# Stitching ripple of overlapping sub-melt laser scans

## Setup and conventions

A UV spot scans an implanted 4H-SiC layer along parallel lines $y=ns$, with $n$ any integer and $s$ the pitch. Premises:

- The layer stays solid and returns to its starting temperature between scans.
- A scan centred on $y=0$ gives a point at offset $y$ the peak temperature
$$T(y)=T_p-\Delta T\,\frac{y^2}{w^2}$$
for an effective time $\tau$ that does not depend on $y$.
- Activation is first order, with rate $\nu e^{-E/k_BT}$ and constant $\nu$, $E$.

One scan contributes the dimensionless exposure $\varphi(y)=\nu\tau e^{-E/k_BT(y)}$. Exposures add:
$$X(y)=\sum_{n}\varphi(y-ns).$$
The activated fraction is $f=1-e^{-X}$. At low conversion, $X\ll1$, this is $f\simeq X$, so activation inherits the ripple of $X$.

The relative ripple amplitude is half the difference between a scan line and the midline, divided by the mean over one pitch:
$$\rho=\frac{X(0)-X(s/2)}{2\bar X}.$$

**Result.** With
$$g=w\sqrt{\frac{k_BT_p^2}{E\,\Delta T}},\qquad a=\frac{\pi^2g^2}{s^2},\qquad \varepsilon=\frac{k_BT_p}{E},$$
the ripple is $\rho\simeq2e^{-a}$ when $e^{-a}\ll1$, $\varepsilon\ll1$ and $\varepsilon|a^2-3a|\ll1$. Here $g$ is, to leading order in $\varepsilon$, the half-width at which the exposure of one scan has dropped by a factor $e$.

## Derivation 1: Fourier integral

**Width.** Put $u=\Delta T\,y^2/(w^2T_p)$. For $u\ll1$,
$$\frac1T=\frac{1}{T_p(1-u)}\simeq\frac{1+u}{T_p}.$$
Hence
$$\varphi(y)\simeq\varphi_0e^{-y^2/g^2},\qquad \varphi_0=\nu\tau e^{-E/k_BT_p},\qquad \frac1{g^2}=\frac{E\,\Delta T}{k_BT_p^2w^2}.$$

**Coefficients.** $X$ has period $s$. Let $k_m=2\pi m/s$. The sum converges absolutely, so the integrals over single cells join into one integral over the line:
$$c_m=\frac1s\int_0^sX(y)e^{-ik_my}dy=\frac1s\int_{-\infty}^{\infty}\varphi(y)e^{-ik_my}dy=\frac{\varphi_0}{s}J(k_m),$$
$$J(k)=\int_{-\infty}^{\infty}e^{-y^2/g^2}\cos(ky)\,dy.$$
The sine part vanishes by parity.

**Integral.** Differentiate under the integral, then integrate by parts:
$$J'(k)=-\int_{-\infty}^{\infty}y\,e^{-y^2/g^2}\sin(ky)\,dy=-\frac{g^2k}{2}J(k).$$
With $J(0)=\sqrt\pi\,g$ this gives $J(k)=\sqrt\pi\,g\,e^{-k^2g^2/4}$. Since $k_m^2g^2/4=m^2a$,
$$X(y)=\frac{\sqrt\pi\,g\varphi_0}{s}\left[1+2\sum_{m=1}^{\infty}e^{-m^2a}\cos\frac{2\pi my}{s}\right].$$

**Ripple.** The prefactor is $\bar X$. Between $y=0$ and $y=s/2$ the even harmonics cancel and the odd ones change sign:
$$\rho=2\sum_{m=1,3,5,\dots}e^{-m^2a}=2e^{-a}\left(1+e^{-8a}+e^{-24a}+\dots\right).$$
For odd $m$, $m^2-1$ is a multiple of 8. The terms after the 1 therefore sum to at most $e^{-8a}/(1-e^{-8a})$, and $\rho\to2e^{-a}$ for $e^{-a}\ll1$.

## Derivation 2: complex shift and recursion

No Fourier integral is evaluated here.

**Width.** The logarithmic slope of the exposure is
$$\frac{\varphi'}{\varphi}=\frac{E}{k_BT^2}\frac{dT}{dy}=-\frac{2E\,\Delta T\,y}{k_BT^2w^2}.$$
Near the axis replace $T^2$ by $T_p^2$. Then $\varphi'=-(2y/g^2)\varphi$ with the stated $g$, and its solution is $\varphi=\varphi_0e^{-y^2/g^2}$.

**Shift.** This solution extends to complex $y$. For real $\eta$,
$$\varphi(y-ns+i\eta)=\varphi(y-ns)\,e^{\eta^2/g^2}\,e^{-2i\eta y/g^2}\,e^{2i\eta ns/g^2}.$$
Choose $\eta=\pi g^2/s$. The last factor is $e^{2\pi in}=1$ for every scan, and $\eta^2/g^2=a$. Summing over $n$,
$$X(y+i\eta)=e^{a}e^{-2\pi iy/s}X(y).$$

**Recursion.** The sum converges uniformly on bounded regions of the complex plane, so $X$ is entire. It has period $s$, so it is a Laurent series in $e^{2\pi iy/s}$:
$$X(y)=\sum_mc_me^{2\pi imy/s}.$$
The shift multiplies $c_m$ by $e^{-2\pi m\eta/s}=e^{-2ma}$. On the right side of the shift relation, the coefficient of the same harmonic is $e^{a}c_{m+1}$. Laurent coefficients are unique, so
$$c_{m+1}=e^{-(2m+1)a}c_m\quad\Rightarrow\quad c_m=c_0e^{-m^2a}$$
for all integers $m$, by stepping up and down from $m=0$.

**Ripple.** $c_0=\bar X>0$, because $X>0$ on the real axis. At $y=0$ each harmonic enters with factor $1$, at $y=s/2$ with $(-1)^m$. Therefore
$$\rho=\frac{1}{2c_0}\sum_mc_m\left[1-(-1)^m\right]=2\left(e^{-a}+e^{-9a}+\dots\right)\simeq2e^{-a}.$$

## What each route assumes

**Both.** Identical, equally spaced scans on an unbounded line; additive exposure; constant $E$, $\nu$, $\tau$; a parabolic peak-temperature profile; low conversion for the step from $X$ to $f$.

**Derivation 1.** The expansion of $1/T$ is cut after the term linear in $u$. The sum and the cell integral are interchanged, which absolute convergence permits.

**Derivation 2.** $T^2$ is frozen at $T_p^2$ in the logarithmic slope. The resulting profile must continue to complex $y$, and the shift relation needs its Gaussian form.

**Shared limit of the Gaussian.** Let $x=y/g$. Then $u=\varepsilon x^2$, and the full exponent relative to the axis is
$$-\frac{x^2}{1-\varepsilon x^2}=-x^2-\varepsilon x^4-\dots$$
Four derivatives of $\sqrt\pi e^{-\kappa^2/4}$ with respect to $\kappa$, taken at $\kappa=2\sqrt a$, give
$$\int_{-\infty}^{\infty}x^4e^{-x^2}\cos(2\sqrt a\,x)\,dx=\sqrt\pi\,e^{-a}\left(a^2-3a+\tfrac34\right).$$
The mean is the case $a=0$. Dividing the first harmonic by the mean, to first order in $\varepsilon$,
$$\rho\simeq2e^{-a}\left[1-\varepsilon(a^2-3a)\right].$$
So a small $\varepsilon$ does not suffice: $\varepsilon|a^2-3a|\ll1$ is needed too. At fixed $\varepsilon$ this condition fails as $a$ grows.

## Numbers for a model scan

The spot half-width is 30 µm; the thermal length $w$ is assumed equal to it. The peak temperature is 2000 K. Assumed parameters are $\Delta T=$ 1500 K and $E=$ 5 eV. The results belong to this model, not to measured 4H-SiC.

$$g=6.43\ \text{µm},\qquad \varepsilon=0.0345.$$

The last column sums the full Arrhenius exposures of the same parabola, with zero exposure beyond the offset where the parabola reaches $T=0$.

| $s$ (µm) | $a$ | $2e^{-a}$ (%) | full Arrhenius $\rho$ (%) |
|---|---|---|---|
| 10 | 4.08 | 3.37 | 2.78 |
| 11 | 3.37 | 6.85 | 6.55 |
| 12 | 2.83 | 11.7 | 12.0 |

**Pitch for a target ripple.** Inverting $\rho=2e^{-a}$,
$$s=\frac{\pi g}{\sqrt{\ln(2/\rho)}}.$$
For $\rho=$ 0.05 the Gaussian model gives $s=$ 10.5 µm.

The relative ripple amplitude $\rho$ is plotted on a logarithmic scale against the pitch $s$, with $w=$ 30 µm, $T_p=$ 2000 K, $\Delta T=$ 1500 K and $E=$ 5 eV held fixed. Towards small pitch the full Arrhenius ripple falls increasingly below $2e^{-a}$, and the first-order correction in $\varepsilon$ accounts for most of the gap. The full curve therefore reaches the target ripple at a slightly larger pitch than the Gaussian one.

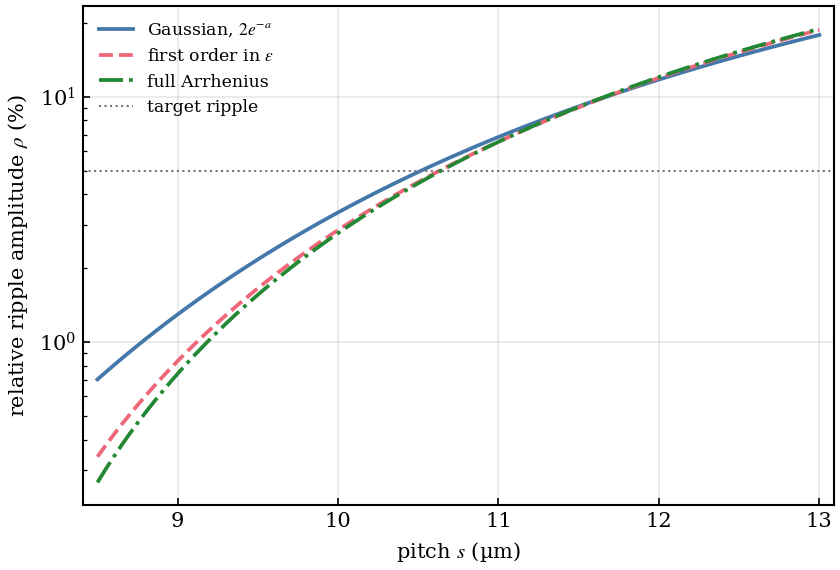

**Finite conversion.** Write $X=\bar X(1+\delta)$ with $|\delta|\ll1$. To first order in $\delta$, the relative change of $f=1-e^{-X}$ is
$$\frac{\bar Xe^{-\bar X}}{1-e^{-\bar X}}\,\delta=\frac{\bar X}{e^{\bar X}-1}\,\delta.$$
The factor tends to 1 as $\bar X\to0$. For an assumed mean exposure $\bar X=$ 0.05 it is 0.975.